# Buried-channel etching with second-order surface kinetics

**The result.** A straight channel filled with sacrificial oxide opens at one end into an etchant bath. The oxide front has receded a distance $L$ after time $t$, and the etchant concentration at the front is $c_s$. With $c_s$ as parameter, running down from $c_b$,

$$L=\frac{D(c_b-c_s)}{k\,c_s^2},\qquad t=\frac{ND}{k^2}\left[\frac{c_b}{2c_s^4}-\frac{1}{3c_s^3}-\frac{1}{6c_b^3}\right].$$

**Premises.**

- The channel has a uniform cross-section, inert walls and a flat front, so that the problem is one-dimensional.
- The bath holds the mouth at the constant concentration $c_b$, and the diffusivity $D$ is constant.
- The front consumes etchant at the molar flux $k c_s^2$.
- The liquid is incompressible, and the reaction leaves its volume unchanged.
- Diffusion is quasi-steady: at each instant the profile is the steady one for the current $L$.

The comments below take the derivation line by line.

## 1. "The front consumes etchant at $k c_s^2$"

*What does $k$ count?* It counts moles of etchant per area and time, so its unit is m⁴/(mol s). The solid enters through $N$, the moles of etchant consumed per volume of oxide removed. In the time $dt$ the front clears the volume $dL$ per unit area, which costs $N\,dL$ moles. Hence

$$N\frac{dL}{dt}=k c_s^2. \tag{1}$$

For silicon dioxide dissolving by

$$\mathrm{SiO_2+6\,HF\rightarrow H_2SiF_6+2\,H_2O},$$

$N=6\,n_{ox}$, where $n_{ox}$ is the molar density of SiO₂ units in the film. If $k$ were defined per mole of oxide instead, the factor 6 would have to appear in the flux balance.

## 2. "Diffusion supplies the front"

*The front moves. Why is there no term $c_s\,dL/dt$ in the balance?* Because the liquid moves with it. Let $x$ be the distance from the mouth and $v=dL/dt$. The volume opened by the receding oxide is filled by liquid drawn in through the mouth. Incompressibility in a uniform channel gives this liquid one common velocity, and the volume premise makes that velocity equal to $v$. The etchant flux in the fixed frame is $-D\,\partial c/\partial x+vc$. The flux relative to the front is this minus $vc$, which leaves $-D\,\partial c/\partial x$.

The same cancellation occurs inside the liquid. The fixed-frame equation is

$$\frac{\partial c}{\partial t}+v\frac{\partial c}{\partial x}=D\frac{\partial^2c}{\partial x^2}.$$

In terms of the distance from the front, $y=L(t)-x$, the time derivative at fixed $x$ becomes $\partial c/\partial t+v\,\partial c/\partial y$, while $v\,\partial c/\partial x=-v\,\partial c/\partial y$. The two convective terms cancel:

$$\frac{\partial c}{\partial t}=D\frac{\partial^2c}{\partial y^2},\qquad D\left.\frac{\partial c}{\partial y}\right|_{y=0}=k c_s^2,\qquad c(L,t)=c_b. \tag{2}$$

## 3. "The profile is linear"

*Where does the quasi-steady premise enter?* It sets $\partial c/\partial t=0$ in (2). Then $\partial^2c/\partial y^2=0$, and the end values fix

$$c=c_s+(c_b-c_s)\frac{y}{L}.$$

Its slope, put into the front condition, gives

$$\frac{D(c_b-c_s)}{L}=k c_s^2, \tag{3}$$

which is the first half of the result.

## 4. "$c_s$ serves as parameter"

*Does each length belong to one concentration?* Differentiating (3), solved for $L$, gives

$$\frac{dL}{dc_s}=\frac Dk\left(-\frac{2c_b}{c_s^3}+\frac1{c_s^2}\right)=-\frac{D(2c_b-c_s)}{k\,c_s^3}. \tag{4}$$

This is negative for $0<c_s\le c_b$. As $c_s$ falls from $c_b$ towards zero, $L$ therefore rises steadily from zero without bound. Each length occurs once, and the start $L=0$ corresponds to $c_s=c_b$.

## 5. "Integrating gives $t$"

*Why not divide $L$ by the current rate?* Because $c_s$ was higher earlier. Equation (1) has to be integrated with $c_s$ varying. By (1) and (4),

$$dt=\frac{N}{k c_s^2}\,dL=\frac{ND}{k^2}\left(-\frac{2c_b}{c_s^5}+\frac{1}{c_s^4}\right)dc_s .$$

The lower limit is the starting value $c_b$ and the upper limit is the current value $c_s$. With $z$ as integration variable,

$$t=\frac{ND}{k^2}\left[\frac{c_b}{2z^4}-\frac1{3z^3}\right]_{z=c_b}^{z=c_s}.$$

At the lower limit the bracket equals $\frac{1}{2c_b^3}-\frac{1}{3c_b^3}=\frac{1}{6c_b^3}$. Subtracting it gives the stated time. The last term of the result is thus the initial condition, and it makes $t=0$ at $L=0$.

## 6. "The solution is parametric"

*Can the parameter be eliminated?* Yes. Define

$$s=\frac{c_s}{c_b},\qquad \lambda=\frac{k c_b L}{D},\qquad \tau=\frac{k^2c_b^3\,t}{ND}.$$

Equation (3) becomes $\lambda s^2+s-1=0$. Its positive root, with the numerator rationalised, is

$$s=\frac{2}{1+q},\qquad q=\sqrt{1+4\lambda}. \tag{5}$$

Equation (1) becomes $d\tau/d\lambda=1/s^2$. Since $q^2=1+4\lambda$,

$$\frac1{s^2}=\frac{1+2q+q^2}{4}=\frac12+\lambda+\frac q2 .$$

Integration from zero yields the time for a given length:

$$\tau=\frac{\lambda}{2}+\frac{\lambda^2}{2}+\frac{(1+4\lambda)^{3/2}-1}{12}. \tag{6}$$

## 7. "Reaction control passes into diffusion control"

*Which constants survive at each end?* For $\lambda\to0$, (6) gives $\tau/\lambda\to1$. In the original variables,

$$L\simeq\frac{k c_b^2}{N}\,t .$$

For $\lambda\to\infty$, it gives $\tau/\lambda^2\to\tfrac12$, so

$$L\simeq\sqrt{\frac{2Dc_b t}{N}} .$$

The diffusivity drops out of the first limit and the rate constant out of the second. The length that separates them is $D/(k c_b)$, at which $\lambda=1$. It depends on $c_b$ because the kinetics are second order.

$\lambda$, the scaled length, runs along the horizontal axis of the figure, which shows the time $\tau$ from (6) together with its two limits; in these variables no other parameter remains to be fixed. The full curve lies above both limits and passes gradually from the first to the second. At $\lambda=1$ the time is already 1.85 times the value from the reaction limit.

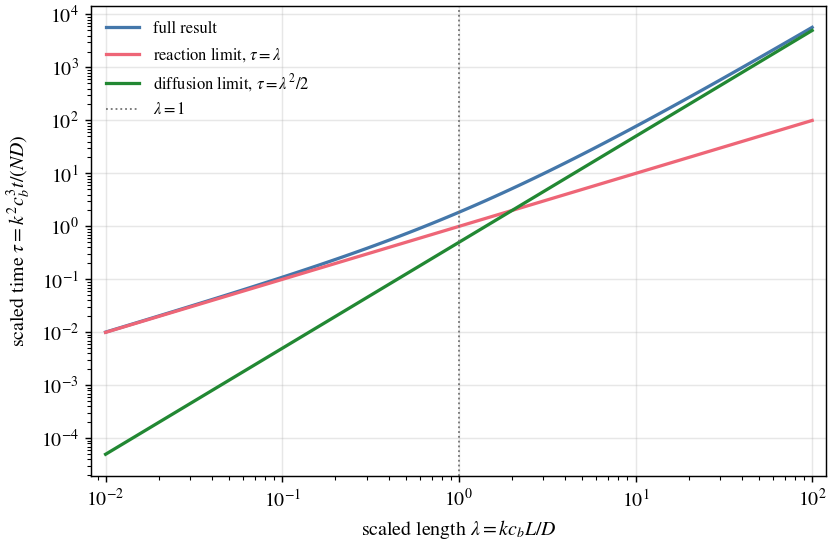

## 8. "Quasi-steady"

*How large is the term that was dropped?* It can be evaluated on the solution itself. Differentiate the linear profile at fixed $y$, with both $c_s$ and $L$ changing, and integrate over the channel:

$$\int_0^L\frac{\partial c}{\partial t}\,dy=\frac L2\frac{dc_s}{dt}-\frac{c_b-c_s}{2}\,v .$$

From (4), $dc_s/dt=v/(dL/dc_s)$, and (3) supplies $L$. The integral then becomes

$$-\,v\,\frac{c_b(c_b-c_s)}{2c_b-c_s}.$$

Dividing its magnitude by the front flux $Nv$ gives the relative storage term

$$r=\frac{c_b}{N}\,\frac{c_b-c_s}{2c_b-c_s}<\frac{c_b}{2N}. \tag{7}$$

The bound follows from $2(c_b-c_s)<2c_b-c_s$. The storage term therefore vanishes, relative to the front flux, as $c_b/N\to0$. The parametric formulas solve the quasi-steady model exactly; $r$ measures the imbalance that this model leaves in (2).

## 9. Illustration: undoped low-temperature oxide in concentrated HF

Take a model channel of undoped low-temperature oxide, 1 mm long, in a bath with 0.028 mol/cm³ of HF, counted as one effective etchant species. The assumed parameters are:

- a film density of 0.035 mol/cm³ of SiO₂ units;
- a diffusivity of 2 × 10⁻⁵ cm²/s;
- an initial etch rate $v_0=k c_b^2/N$ of 30 nm/s.

**Constants.** The stoichiometry gives $N=6n_{ox}=$ 0.210 mol/cm³. The initial rate then fixes $k=Nv_0/c_b^2=$ 8.04 × 10⁻⁴ cm⁴/(mol s). The separating length $D/(k c_b)$ is 8.89 mm, so $\lambda=$ 0.113 at the end of the channel.

**Front concentration.** Equation (5) gives $s=$ 0.907, that is, $c_s=$ 0.0254 mol/cm³.

**Time.** Inserting this $c_s$ into the parametric formula gives

$t=$ 3.70 × 10⁴ s.

Dividing the length by the initial rate would give 3.33 × 10⁴ s, which is too short; dividing it by the final rate $v_0s^2=$ 24.7 nm/s would give 4.05 × 10⁴ s, which is too long. The mean rate over the whole etch is 27.1 nm/s.

**Storage term.** By (7), $r$ grows as $c_s$ falls, so it is largest at the end of the etch, where it equals 1.13 %. These values belong to the model with its assumed parameters.